Re: Athermal unlocking stress of a solute-decorated dislocation

Dear Marta,

Two readings, a breakaway stress and one displacement below it, fix both the depth and the range of a solute trap on a dislocation. Here is the problem, followed by its solution.

THE PROBLEM

Take a model of a lightly oxygen-decorated dislocation in float-zone silicon: a straight, rigid line with n trapped solutes per unit length. The solutes stay fixed. When the line glides by x, each solute has the energy

U(x) = −E_b/(1 + x²/r₀²), with E_b > 0 and r₀ > 0.

Thermal activation, lattice friction and other obstacles are left out. The resolved shear stress τ pushes the line towards +x with the force τb per unit length, where b is the length of the Burgers vector. The stress rises slowly from zero, so the line stays in the energy minimum that starts at x = 0.

The following data are made up for this exercise and rounded, as a static calculation of such a line would yield them:

• solutes per length: n = 0.010 nm⁻¹
• displacement at τ₁ = 2.0 MPa: x₁ = 0.108 ± 0.002 nm
• breakaway stress: τ_c = 3.3 ± 0.1 MPa

I assume b = 0.38 nm. The ± values are independent standard uncertainties; n, τ₁ and b are taken as exact. Find r₀ and E_b.

THE BREAKAWAY STRESS

Let u = x/r₀. The energy per unit length is nU − τbx, and it is stationary when

τb = n dU/dx = (2nE_b/r₀) · u/(1 + u²)².

The derivative of u/(1 + u²)² is (1 − 3u²)/(1 + u²)³. The restoring force therefore rises until u = 1/√3 and falls beyond it. The maximum of u/(1 + u²)² is 3√3/16, so balance is lost above

τ_c = 3√3 n E_b/(8 b r₀), first reached at x = r₀/√3.

THE INVERSION

Dividing the balance at τ₁ by τ_c cancels n, b and E_b:

τ₁/τ_c = [16/(3√3)] · u₁/(1 + u₁²)².

The line sits in a minimum, so u₁ < 1/√3. On that interval the right side rises steadily from 0 to 1, which leaves one root, u₁ = 0.216. Then

r₀ = x₁/u₁ = 0.501 nm,
E_b = 8 b r₀ τ_c/(3√3 n) = 0.604 eV.

The plot below shows the stress that balances the trap force, τ = (n/b) dU/dx, against the displacement x for these values of r₀ and E_b, with n = 0.010 nm⁻¹ and b = 0.38 nm. The reading at τ₁ lies on the rising, stable branch. The curve peaks at τ_c, where x = r₀/√3 = 0.289 nm, and falls beyond it.

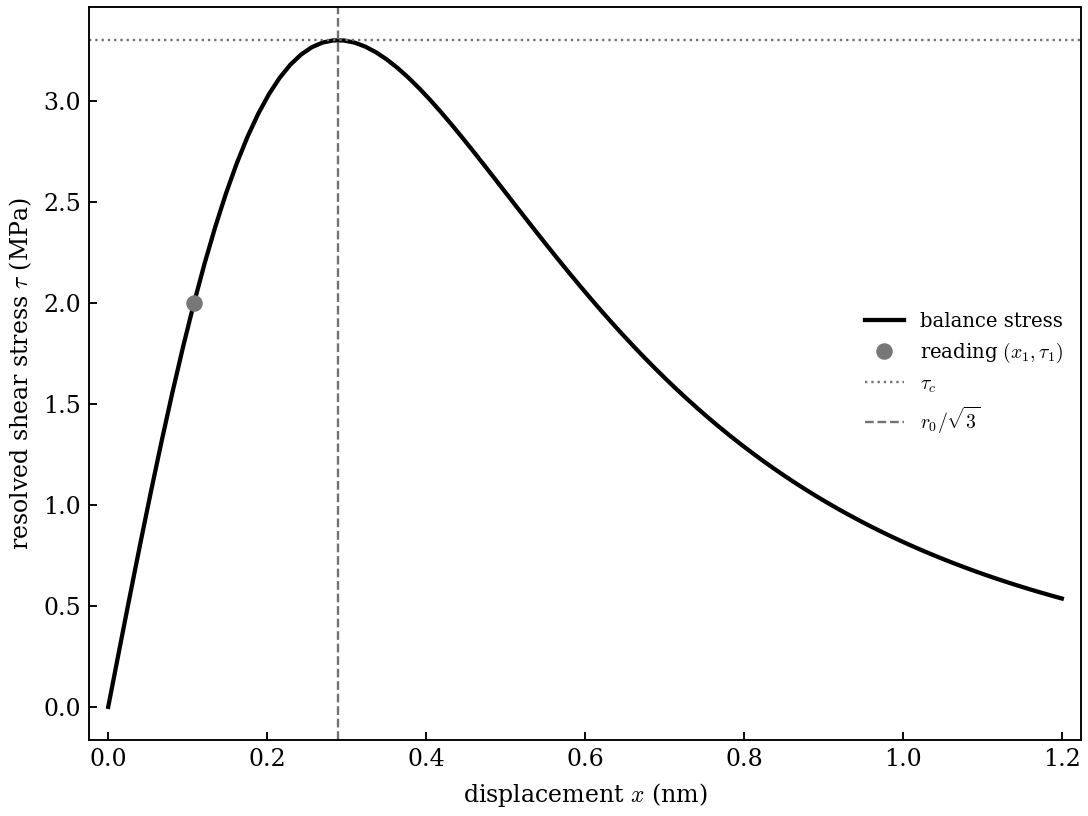

THE ERRORS

Differentiating the logarithm of the ratio equation at fixed τ₁ gives

du₁/u₁ = −A dτ_c/τ_c, with A = (1 + u₁²)/(1 − 3u₁²) = 1.22.

Inserting this into the two formulas above gives

dr₀/r₀ = dx₁/x₁ + A dτ_c/τ_c,
dE_b/E_b = dx₁/x₁ + (1 + A) dτ_c/τ_c.

To first order, independent contributions add in squares. The relative uncertainties are 4.1 % for r₀ and 7.0 % for E_b, so

r₀ = 0.50 ± 0.02 nm,
E_b = 0.60 ± 0.04 eV.

These are parameters of the model line, not measured properties of silicon.

Two consequences concern your choice of readings. A grows from 1 at u₁ = 0 without bound as u₁ approaches 1/√3, so at given relative errors in x₁ and τ_c a smaller τ₁ gives tighter parameters. If n were uncertain too, it would add −dn/n to dE_b/E_b and leave r₀ unchanged.

Yours,
Jonas